\textbf{Lecturer.} The attempt you have brought, for the X-ray reflectivity of a wafer under a liquid, is wrong, and so is its answer. Set out the premises, which are sound, and then we will find the line that fails.

\textbf{Student.} Two homogeneous media meet at the sharp plane $z=0$. The liquid, medium 1, fills $z>0$, and the wafer, medium 2, fills $z<0$. Neither absorbs, so $\beta=0$ in the refractive index $n=1-\delta+i\beta$. With time dependence $e^{-i\omega t}$, vacuum wavelength $\lambda$ and $k_0=2\pi/\lambda$, the wave in medium $j$ obeys
\begin{equation}
\nabla^2\psi+k_j^2\psi=0,\qquad k_j^2=k_0^2-4\pi\rho_j>0 .
\label{eq:wave}
\end{equation}
Here $\psi$ is the electric field, polarised perpendicular to the plane of incidence. I treat the electrons as free, so the scattering length density is $\rho=r_e\rho_e$, with $r_e$ the classical electron radius and $\rho_e$ the electron density. For neutrons, $\psi$ is the wave function and $\rho=Nb$, with $N$ the number density of nuclei and $b$ their coherent scattering length. In both cases $n_j^2=k_j^2/k_0^2$, so that to first order in $\delta_j$
\begin{equation}
\delta_j=\frac{\lambda^2\rho_j}{2\pi}.
\end{equation}

\textbf{Lecturer.} And your numbers?

\textbf{Student.} The wavelength is $1.54$~\AA. I take a model semiconductor wafer with an assumed electron density of $0.70$~\AA$^{-3}$ and a model liquid with an assumed $0.33$~\AA$^{-3}$, so all numerical results belong to this model. They give $\rho_2=1.97 \times 10^{-5}$~\AA$^{-2}$ and $\rho_1=9.30 \times 10^{-6}$~\AA$^{-2}$.

\subsection*{The wrong attempt}

\textbf{Student.} The grazing angle $\alpha$ is measured inside the liquid, and the wave-vector transfer is $q=2k_1\sin\alpha$. The tangential component $k_x=k_1\cos\alpha$ is the same on both sides, so
\begin{equation}
\psi=e^{ik_xx}\times
\begin{cases}
e^{-iqz/2}+r\,e^{iqz/2}, & z>0,\\
t\,e^{-iq'z/2}, & z<0.
\end{cases}
\end{equation}
I choose $q'$ positive, or positive imaginary, so that the lower wave travels or decays downwards. Continuity of $\psi$ and $\partial\psi/\partial z$ gives $1+r=t$ and $q(1-r)=q't$, hence
\begin{equation}
r=\frac{q-q'}{q+q'},\qquad R=|r|^2 .
\label{eq:fresnel}
\end{equation}
In the wafer, Eq.~(\ref{eq:wave}) requires
\begin{equation}
q'^2=4(k_0^2-k_x^2)-16\pi\rho_2 .
\label{eq:lower}
\end{equation}
Next I identify the first term with $q^2$:
\begin{equation}
q'^2=q^2-16\pi\rho_2 .\qquad\text{(wrong)}
\label{eq:bad}
\end{equation}
For imaginary $q'$, the numerator and denominator of $r$ are complex conjugates and $R=1$. For large $q$, I use $r=(q^2-q'^2)/(q+q')^2$ with $q'\to q$. My edge of total reflection and my tail are therefore
\begin{equation}
q_{\mathrm w}=\sqrt{16\pi\rho_2},\qquad
R_{\mathrm w}\simeq\frac{16\pi^2\rho_2^2}{q^4},\qquad\text{(wrong)}
\label{eq:badresult}
\end{equation}
which puts the edge at $0.0315$~\AA$^{-1}$.

\subsection*{The symptom}

\textbf{Lecturer.} Raise the density of the liquid until $\rho_1=\rho_2$. What do you predict?

\textbf{Student.} The same curve, since $\rho_1$ does not appear in it. Everything is reflected below $q_{\mathrm w}$.

\textbf{Lecturer.} But Eq.~(\ref{eq:wave}) now describes one uniform medium. The incident plane wave solves it on both sides of $z=0$, so $r=0$ at every angle. You have total reflection from an interface that is absent.

\textbf{Student.} That is a contrived case. My two densities are different.

\textbf{Lecturer.} None of your steps used their difference. A valid derivation from your premises must therefore cover equal densities too.

\subsection*{The faulty line}

\textbf{Student.} Then is the Fresnel amplitude at fault?

\textbf{Lecturer.} No. Equation~(\ref{eq:fresnel}) gives $r=0$ when $q'=q$, as it should. The fault is the step from Eq.~(\ref{eq:lower}) to Eq.~(\ref{eq:bad}). Your own definitions give $q^2=4(k_1^2-k_x^2)$, so
\begin{equation}
4(k_0^2-k_x^2)=q^2+16\pi\rho_1 .
\label{eq:upper}
\end{equation}
You dropped the last term, which amounts to putting vacuum above the wafer. Insert your transmitted wave into the left side of Eq.~(\ref{eq:wave}) and you obtain $4\pi\rho_1\psi$ instead of zero.

\textbf{Student.} But $k_1$ differs from $k_0$ by the fraction $\delta_1=3.51 \times 10^{-6}$. Surely I may ignore that.

\textbf{Lecturer.} At grazing incidence $k_0^2-k_x^2$ is a small difference of large terms. The dropped term must be compared with $q^2$. At your edge their ratio is $\rho_1/\rho_2$, which is $47$ per cent.

\subsection*{The mended derivation}

\textbf{Student.} Then I substitute Eq.~(\ref{eq:upper}) into Eq.~(\ref{eq:lower}) and obtain
\begin{equation}
q'^2=q^2-16\pi\,\Delta\rho,\qquad \Delta\rho=\rho_2-\rho_1 .
\label{eq:good}
\end{equation}
For $\Delta\rho>0$ this reads $q'=\sqrt{q^2-q_c^2}$, and reflection is total up to
\begin{equation}
q_c=\sqrt{16\pi\,\Delta\rho},\qquad \sin\alpha_c=\frac{q_c}{2k_1}.
\end{equation}
To leading order in the $\delta_j$, the critical angle is $\alpha_c=\sqrt{2(\delta_2-\delta_1)}$.

\textbf{Lecturer.} Yes. For $\Delta\rho<0$, $q'$ is real at every angle and there is no range of total reflection. For either sign,
\begin{equation}
r=\frac{16\pi\,\Delta\rho}{(q+q')^2},
\label{eq:contrast}
\end{equation}
which vanishes with the contrast and removes the symptom. For $q^2\gg16\pi|\Delta\rho|$, expand the square root in $q'$:
\begin{equation}
R=\frac{16\pi^2(\Delta\rho)^2}{q^4}
\left[1+\frac{16\pi\,\Delta\rho}{q^2}+O(q^{-4})\right].
\end{equation}
For positive contrast the leading term is $(q_c/2q)^4$. Setting $\rho_1=0$ recovers your Eq.~(\ref{eq:badresult}), with $\alpha_c=\sqrt{2\delta_2}$: you solved the problem of a wafer in vacuum.

\textbf{Student.} Could I rescue my answer by changing the variable? Let $q_0^2=4(k_0^2-k_x^2)$. Then Eq.~(\ref{eq:lower}) puts the edge at $q_0^2=16\pi\rho_2$, as I claimed.

\textbf{Lecturer.} In that variable it does. But the wave arriving at the wafer then has $q=\sqrt{q_0^2-16\pi\rho_1}$, and this is what enters Eq.~(\ref{eq:fresnel}). Equation~(\ref{eq:contrast}) is unchanged, so the tail tends to $16\pi^2(\Delta\rho)^2/q_0^4$ and still carries the contrast. Your attempt used one symbol for both $q$ and $q_0$.

\subsection*{The size of the error}

\textbf{Student.} In the model, $\Delta\rho=1.04 \times 10^{-5}$~\AA$^{-2}$. The edge lies at $q_c=0.0229$~\AA$^{-1}$ instead of $0.0315$~\AA$^{-1}$, and the critical angle is $0.161$ degrees instead of $0.221$ degrees. My edge and my tail were too high by the factors
\begin{equation}
\frac{q_{\mathrm w}}{q_c}=\sqrt{\frac{\rho_2}{\Delta\rho}}=1.38,\qquad
\lim_{q\to\infty}\frac{R_{\mathrm w}}{R}=\left(\frac{\rho_2}{\Delta\rho}\right)^2=3.58.
\end{equation}
Could a normalisation constant absorb the second factor?

\textbf{Lecturer.} Evaluate Eq.~(\ref{eq:fresnel}) without expanding, using Eq.~(\ref{eq:bad}) for $R_{\mathrm w}$ and Eq.~(\ref{eq:good}) for $R$:

\begin{center}
\begin{tabular}{cccc}
\hline
$q$ (\AA$^{-1}$) & $R_{\mathrm w}$ (wrong) & $R$ (mended) & $R_{\mathrm w}/R$\\
\hline
$0.02$ & $1$ & $1$ & $1$\\
$0.03$ & $1$ & $0.0462$ & $21.7$\\
$0.05$ & $0.0158$ & $0.00345$ & $4.57$\\
$0.1$ & $6.81 \times 10^{-4}$ & $1.81 \times 10^{-4}$ & $3.76$\\
$0.3$ & $7.67 \times 10^{-6}$ & $2.13 \times 10^{-6}$ & $3.60$\\
\hline
\end{tabular}
\end{center}

The ratio is 1 below the true edge. In the second row, which lies between the two edges, it exceeds its limiting value several times over. No constant factor mends that.

The reflectivity is plotted against $q$ on a logarithmic vertical scale, for your electron densities of 0.70~\AA$^{-3}$ in the wafer and 0.33~\AA$^{-3}$ in the liquid. The mended curve falls from 1 at $q_c$, while yours stays at 1 up to $q_{\mathrm w}$ and remains too high beyond it. Divide yours by $3.58$, as in the third curve, and the tails approach each other, but the edge is still misplaced and the reflection below it is no longer total.

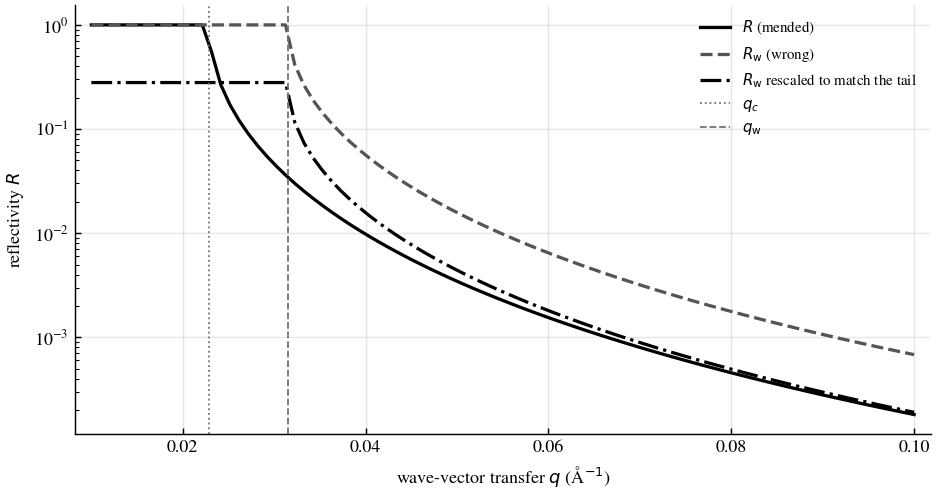

\textbf{Student.} At least a fit of my formula to the true curve would fail and warn me.

\textbf{Lecturer.} With $\rho_2$ left free, it would succeed. Equations~(\ref{eq:bad}) and~(\ref{eq:good}) have the same form, so the fit reproduces the curve and returns $\Delta\rho$ under the name $\rho_2$. You would report an electron density of $0.37$~\AA$^{-3}$ for a wafer that has $0.70$~\AA$^{-3}$, too low by $47$ per cent. To obtain the density of the wafer, add that of the incident medium to the fitted contrast.